\section*{Comments on the claim}

\paragraph{``Coulomb repulsion gives a wire Wigner-crystal correlations.''}
The claim concerns the ground state of an infinite, clean wire with electron density $n$, spacing $b=1/n$, two spin directions and $k_F=\pi n/2$. A uniform background neutralises the charge. The electrons have mass $m$ and a parabolic band, so $v_F=\hbar k_F/m=\pi\hbar n/2m$. With uniform permittivity $\varepsilon$ write
\begin{equation}
\kappa=\frac{e^2}{4\pi\varepsilon},\qquad c=\sqrt{\frac{\pi\hbar v_F}{\kappa}} .
\end{equation}
The density correlation then has two oscillating parts, $\cos(4k_Fx)\,C_4(x)$ and $\cos(2k_Fx)\,C_2(x)$. For $x\to\infty$ their envelopes are, up to constant amplitudes,
\begin{equation}
C_4\propto e^{-4c\sqrt{\ln(x/a)}},\qquad
C_2\propto \frac{e^{-c\sqrt{\ln(x/a)}}}{x}, \label{claim}
\end{equation}
where $a$ is a short-distance length. Since $4k_F=2\pi/b$, the first part has the period of a crystal with one electron per cell.

\paragraph{``The length $a$ does not matter.''}
Put $L=\ln(x/a)$. Replacing $a$ by another fixed length shifts $L$ by a constant $\delta$, and $\sqrt{L+\delta}-\sqrt L\to0$. The new exponentials have a ratio to the old ones that tends to 1.

\paragraph{``Slower than any power.''}
For every $\eta>0$, $x^{\eta}C_4\propto e^{\eta L-4c\sqrt L}\to\infty$, because $\sqrt L/L\to0$. Yet $C_4\to0$, so the correlation does not approach a crystal's constant amplitude. The ratio $C_2/C_4\propto e^{3c\sqrt L}/x$ tends to zero.

\paragraph{``Cut the integral at $q\sim1/x$.''}
Both derivations below end in an integral of one type, so its estimate is given once. Let
\begin{equation}
f(q)=\left[A+g\ln\frac{1}{qa}\right]^{-1/2},\quad 0<q\le\Lambda,
\end{equation}
with $g>0$ and $m_0=A+g\ln(1/\Lambda a)>0$. Then
\begin{equation}
\int_0^\Lambda\!\frac{dq}{q}f(q)(1-\cos qx)=\int_{1/x}^{\Lambda}\!\frac{dq}{q}f(q)+R(x). \label{cut}
\end{equation}
Set $q=t/x$ and $r(t)=f(t/x)/f(1/x)$, so that
\begin{equation}
\frac{R(x)}{f(1/x)}=\int_0^1 r\,\frac{1-\cos t}{t}\,dt-\int_1^{\Lambda x} r\,\frac{\cos t}{t}\,dt .
\end{equation}
For fixed $t$, $r\to1$. Below $t=1$, $r\le1$. Above it, $r^2\le1+(g/m_0)\ln t$ and $0\le t r'\le g r/2m_0$, with $tr'\to0$ at fixed $t$. One integration by parts turns the second integrand into $\sin t\,(r/t^2-r'/t)$, which these bounds dominate by an integrable function. The boundary term at $\Lambda x$ vanishes as $x\to\infty$. Hence
\begin{equation}
\frac{R(x)}{f(1/x)}\to\int_0^1\frac{1-\cos t}{t}dt-\int_1^\infty\frac{\cos t}{t}dt=\gamma ,
\end{equation}
Euler's constant, and $R\to0$ because $f(1/x)\to0$. The remaining integral is elementary:
\begin{equation}
\int_{1/x}^{\Lambda}\frac{dq}{q}f=\frac2g\left[\sqrt{A+gL}-\sqrt{m_0}\right]
=\frac{2}{\sqrt g}\sqrt L+\text{const}+o(1). \label{lemma}
\end{equation}
The constant $A$ has dropped out of the leading term.

\section*{First derivation: bosonised charge field}

\paragraph{``$V(q)$ is logarithmic.''}
Give the wire a radius $w$ through $V(x)=\kappa/\sqrt{x^2+w^2}$. With $V(q)=\int dx\,V(x)e^{-iqx}$ and the modified Bessel function $K_0$,
\begin{equation}
V(q)=2\kappa K_0(|q|w)\;\to\;2\kappa\ln\frac{1}{|q|a},\qquad a=\tfrac12 e^{\gamma}w,
\end{equation}
for $q\to0$. The factor $2\kappa$ equals $e^2/2\pi\varepsilon$.

\paragraph{``$K_\rho$ becomes a function of $q$.''}
Let the charge field $\phi$ and its conjugate obey $[\phi(x),\Pi(y)]=i\delta(x-y)$, and let the smooth density deviation be $-(\sqrt2/\pi)\partial_x\phi$. The free charge Hamiltonian is $(\hbar v_F/2\pi)\int dx\,[(\pi\Pi)^2+(\partial_x\phi)^2]$. Adding $\frac12\int\!\!\int V\rho\rho$ gives independent oscillators
\begin{equation}
H=\frac12\sum_q\left[\alpha\,\Pi_q\Pi_{-q}+\beta_q\,\phi_q\phi_{-q}\right],
\end{equation}
\begin{equation}
\alpha=\pi\hbar v_F,\qquad \beta_q=\frac{\hbar v_Fq^2}{\pi}+\frac{2V(q)q^2}{\pi^2}.
\end{equation}
An oscillator of this form has the ground-state variance $\frac12\sqrt{\alpha/\beta_q}$, so
\begin{equation}
\langle\phi_q\phi_{-q}\rangle=\frac{\pi K_\rho(q)}{2|q|},\qquad
K_\rho(q)=\left[1+\frac{2V(q)}{\pi\hbar v_F}\right]^{-1/2}.
\end{equation}
For small $q$ this is $f(q)$ with $A=1$ and
\begin{equation}
g=\frac{4\kappa}{\pi\hbar v_F}=\frac{4}{c^2}.
\end{equation}
Thus $K_\rho(q)$ vanishes as $(c/2)/\sqrt{\ln(1/|q|a)}$.

\paragraph{``Hence the fluctuations grow as a root of a logarithm.''}
Summing the modes below a cutoff $\Lambda$ with $\Lambda a<1$,
\begin{equation}
\langle[\phi(x)-\phi(0)]^2\rangle=\int_0^\Lambda\frac{dq}{q}K_\rho(q)(1-\cos qx). \label{phi}
\end{equation}
The difference between $K_0(qw)$ and its logarithm is of order $q^2\ln q$. Divided by $q$ it is integrable, and by the Riemann--Lebesgue lemma it adds a constant at large $x$. Equation \eqref{lemma} with $2/\sqrt g=c$ gives
\begin{equation}
\langle[\phi(x)-\phi(0)]^2\rangle=c\sqrt{\ln(x/a)}+\text{const}+o(1). \label{phires}
\end{equation}

\paragraph{``The factors 4 and 1.''}
The number of electrons to the left of $x$ is, up to a constant, $N(x)=(2k_Fx-\sqrt2\phi)/\pi$. A density of point particles contains the harmonic $e^{2\pi iN}=e^{i(4k_Fx-2\sqrt2\phi)}$. For one spin direction the corresponding count is $N_s=(k_Fx-\phi_s)/\pi$ with $\phi_{\uparrow,\downarrow}=(\phi\pm\phi_\sigma)/\sqrt2$. Adding $e^{2\pi iN_s}$ over the spins gives the $2k_F$ harmonic $2e^{i(2k_Fx-\sqrt2\phi)}\cos(\sqrt2\phi_\sigma)$. For a Gaussian field,
\begin{equation}
\langle e^{i\lambda[\phi(x)-\phi(0)]}\rangle=e^{-\lambda^2\langle[\phi(x)-\phi(0)]^2\rangle/2}.
\end{equation}
The prefactor $\lambda^2/2$ is 4 for $\lambda=2\sqrt2$ and 1 for $\lambda=\sqrt2$. The spin factor is taken at the spin-rotation-invariant fixed point $K_\sigma=1$, with the marginal backscattering term dropped, where it decays as $1/x$. Inserting \eqref{phires} yields both parts of \eqref{claim}.

\section*{Second derivation: quantised lattice vibrations}

\paragraph{``A chain of point charges.''}
Start instead from electrons at $x_j=jb+u_j$ with repulsion $\Phi(r)=\kappa/r$, and keep the energy to second order in $u_j$. On a ring the linear terms cancel. Since $\Phi''(r)=2\kappa/r^3$, a wave of phase $\theta=qb$ per site has
\begin{equation}
m\omega^2=2\sum_{l\ge1}\Phi''(lb)(1-\cos l\theta)=\frac{4\kappa}{b^3}S(\theta),
\qquad S=\sum_{l\ge1}\frac{1-\cos l\theta}{l^3}.
\end{equation}

\paragraph{``The sound velocity diverges logarithmically.''}
Expanding $1-\cos l\theta$ term by term would give the divergent sum $\sum1/l$. Differentiate twice instead:
\begin{equation}
S''(\theta)=\sum_{l\ge1}\frac{\cos l\theta}{l}=-\ln\!\left(2\sin\frac\theta2\right),\qquad 0<\theta<2\pi .
\end{equation}
With $S(0)=S'(0)=0$, integrating back gives
\begin{equation}
S=\frac{\theta^2}{2}\left(\ln\frac1\theta+\frac32\right)+\frac{\theta^4}{288}+\dots \label{S}
\end{equation}
Hence $\omega/q$ grows as $\sqrt{\ln(1/\theta)}$ for $\theta\to0$.

\paragraph{``The crystal nearly orders.''}
Each mode has $\langle u_qu_{-q}\rangle=\hbar/2m\omega$. With $\omega_0=\sqrt{4\kappa/mb^3}$ the relative displacement is
\begin{equation}
\langle(u_j-u_0)^2\rangle=\frac{\hbar}{\pi m\omega_0}J(j),\qquad
J(j)=\int_0^\pi d\theta\,\frac{1-\cos j\theta}{\sqrt{S(\theta)}} .
\end{equation}
By \eqref{S}, $1/\sqrt S$ equals $\sqrt2/[\theta\sqrt{\ln(1/\theta)+3/2}]$ near $\theta=0$ plus an integrable remainder, which contributes a constant at large $j$. Apply \eqref{lemma} with $\theta$ as the variable, $a=1$, $\Lambda=1$, $g=1$ and $A=3/2$:
\begin{equation}
J(j)=2\sqrt2\,\sqrt{\ln j}+\text{const}+o(1). \label{J}
\end{equation}
The density at wave number $G=2\pi/b=4k_F$ contains $e^{-iGu_j}$ for each electron. Its correlation is $e^{-W}$ with
\begin{equation}
W=\frac{G^2}{2}\langle(u_j-u_0)^2\rangle=\frac{2\pi\hbar}{mb^2\omega_0}J(j)=\sqrt2\,c\,J(j).
\end{equation}
The last step uses $c=\pi\hbar/\sqrt{2m\kappa b}$, which follows from $v_F=\pi\hbar/2mb$. With \eqref{J} and $x=jb$, $W=4c\sqrt{\ln(x/b)}+\text{const}+o(1)$. This is the $4k_F$ law.

\paragraph{``Where a crystal gets its $2k_F$ part.''}
Equally spaced charges have no harmonic at $\pi/b=2k_F$, so the spins must supply it. Let neighbours have an antiferromagnetic exchange energy $I(r)\,\mathbf S_j\cdot\mathbf S_{j+1}$ that depends on their distance $r$. Write the alternating part of $\mathbf S_j\cdot\mathbf S_{j+1}$ as $(-1)^j\epsilon_j$ with smooth $\epsilon_j$. The force on electron $j$ is
\begin{equation}
I'(b)\left(\mathbf S_j\cdot\mathbf S_{j+1}-\mathbf S_{j-1}\cdot\mathbf S_j\right)\to2I'(b)(-1)^j\epsilon_j .
\end{equation}
If the spins are slow compared with the vibration at $\theta=\pi$, the electron shifts by $s_j=2I'(b)(-1)^j\epsilon_j/m\omega_\pi^2$. To first order in $s_j$, the density at $k=\pi/b$ acquires
\begin{equation}
-ik\sum_j s_j e^{-ik(jb+u_j)}\propto\sum_j\epsilon_j\,e^{-i\pi u_j/b},
\end{equation}
because the two alternating signs cancel. The displacement factor has half the wave number of the $4k_F$ term, hence the exponent $W/4$. In the Heisenberg chain, without its marginal operator, $\langle\epsilon_j\epsilon_0\rangle\propto1/j$. The product is $e^{-c\sqrt{\ln(x/b)}}/x$, the $2k_F$ law.

\section*{Comments on the gate}

\paragraph{``At $x\sim d$ the law turns into a power.''}
Place a grounded metal plane at distance $d\gg w,b$ from the wire. The image charge adds $-\kappa/\sqrt{x^2+4d^2}$ to the interaction. In the field description,
\begin{equation}
V(q)=2\kappa\left[K_0(|q|w)-K_0(2|q|d)\right]\to2\kappa\ln\frac{2d}{w},
\end{equation}
so $K_\rho(q)$ tends to a positive limit,
\begin{equation}
K_d=\left[1+g\ln\frac{2d}{w}\right]^{-1/2}.
\end{equation}
For $x\gg d$ equation \eqref{phi} then grows as $K_d\ln x$, and
\begin{equation}
C_4\propto x^{-4K_d},\qquad C_2\propto x^{-1-K_d}.
\end{equation}
Without the gate, the leading local exponent $-d\ln C_4/d\ln x$ is $4K_\rho(1/x)$. It reaches $4K_d$ when $\ln(x/a)=\ln(2d/w)$, that is, at
\begin{equation}
x_c=\frac{2da}{w}=e^{\gamma}d. \label{xc}
\end{equation}

\paragraph{``The chain crosses over at the same place.''}
With the image term, $\omega=sq$ at small $q$ and $s^2=(2\kappa/mb)\lambda_d$. Put $D=2d/b$ and $h(y)=(y^2+D^2)^{-1/2}$. For $D\gg1$ the image sum becomes an integral:
\begin{equation}
\lambda_d=\lim_{M\to\infty}\left[\sum_{l=1}^M\frac1l-\frac12\int_0^M y^2h''(y)\,dy\right].
\end{equation}
Two integrations by parts give $\int_0^My^2h''dy\to-3+2\ln(2M/D)$, while the sum is $\ln M+\gamma$. Therefore
\begin{equation}
\lambda_d=\ln\frac db+\gamma+\frac32,\qquad C_4\propto x^{-2c/\sqrt{\lambda_d}} .
\end{equation}
The ungated chain has the local exponent $2c/\sqrt{\ln j+3/2}$. Equating the two exponents gives $jb=e^\gamma d$, which is \eqref{xc} again.

\paragraph{``Put in numbers.''}
Take a model semiconductor wire with assumed mass 0.5 $m_e$, relative permittivity 5, spacing 50 nm, radius 5 nm and gate distance 500 nm. Then $c=$ 0.229, and the crossover lies at $x_c=$ 891 nm. Beyond it the $4k_F$ exponent is 0.198 from the field and 0.218 from the chain. The two values differ because the routes put different short-distance constants beside the logarithm of $d$. Their ratio tends to 1 as $d\to\infty$. In the field description the $2k_F$ exponent is 1.05, so the $4k_F$ part decays more slowly, as it does whenever $K_d<1/3$. In the ungated chain the root-mean-square change of a neighbour distance is 0.204 $b$.

Where does the ungated decay become as slow as the gate's power law? The plot shows the leading local $4k_F$ exponents without the gate, $4K_\rho(1/x)$ with the logarithmic $V(q)$ and $2c/\sqrt{\ln(x/b)+3/2}$, for the mass, permittivity, spacing and radius just given; horizontal lines mark the gated exponents for $d=$ 500 nm. Each curve meets its own line at the same $x_c$, and beyond it both keep falling and draw closer together.

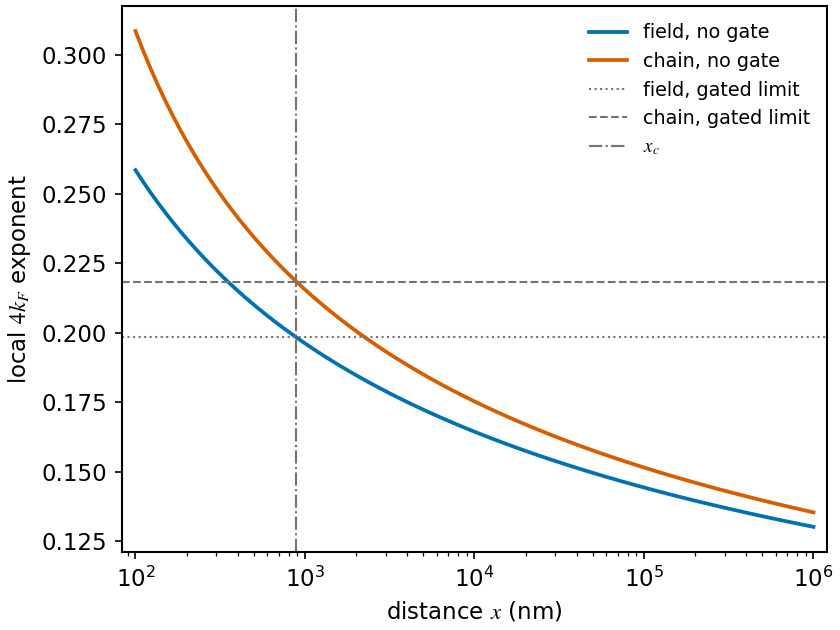

\section*{What each route assumes}

\paragraph{Common ground.}
Both routes take zero temperature, an infinite clean wire, uniform permittivity and a neutralising background. Both drop the marginal operator of the spin sector. They share the estimate \eqref{lemma}, which is a statement about integrals.

\paragraph{The field route.}
It assumes a spectrum linearised at $\pm k_F$, a quadratic charge Hamiltonian, and interaction through the smooth density. It does not assume that electrons sit near lattice sites. An added short-range stiffness changes $A$, and by \eqref{lemma} that leaves $c$ unchanged.

\paragraph{The chain route.}
It assumes electrons ordered along the line, neighbour-distance fluctuations small compared with $b$, and a harmonic energy. Its $2k_F$ part further assumes slow spins with a distance-dependent exchange. It uses neither a Fermi surface nor a linearised band; $v_F$ enters as an abbreviation for $\pi\hbar n/2m$. Under these separate premises the two routes give the same $c$.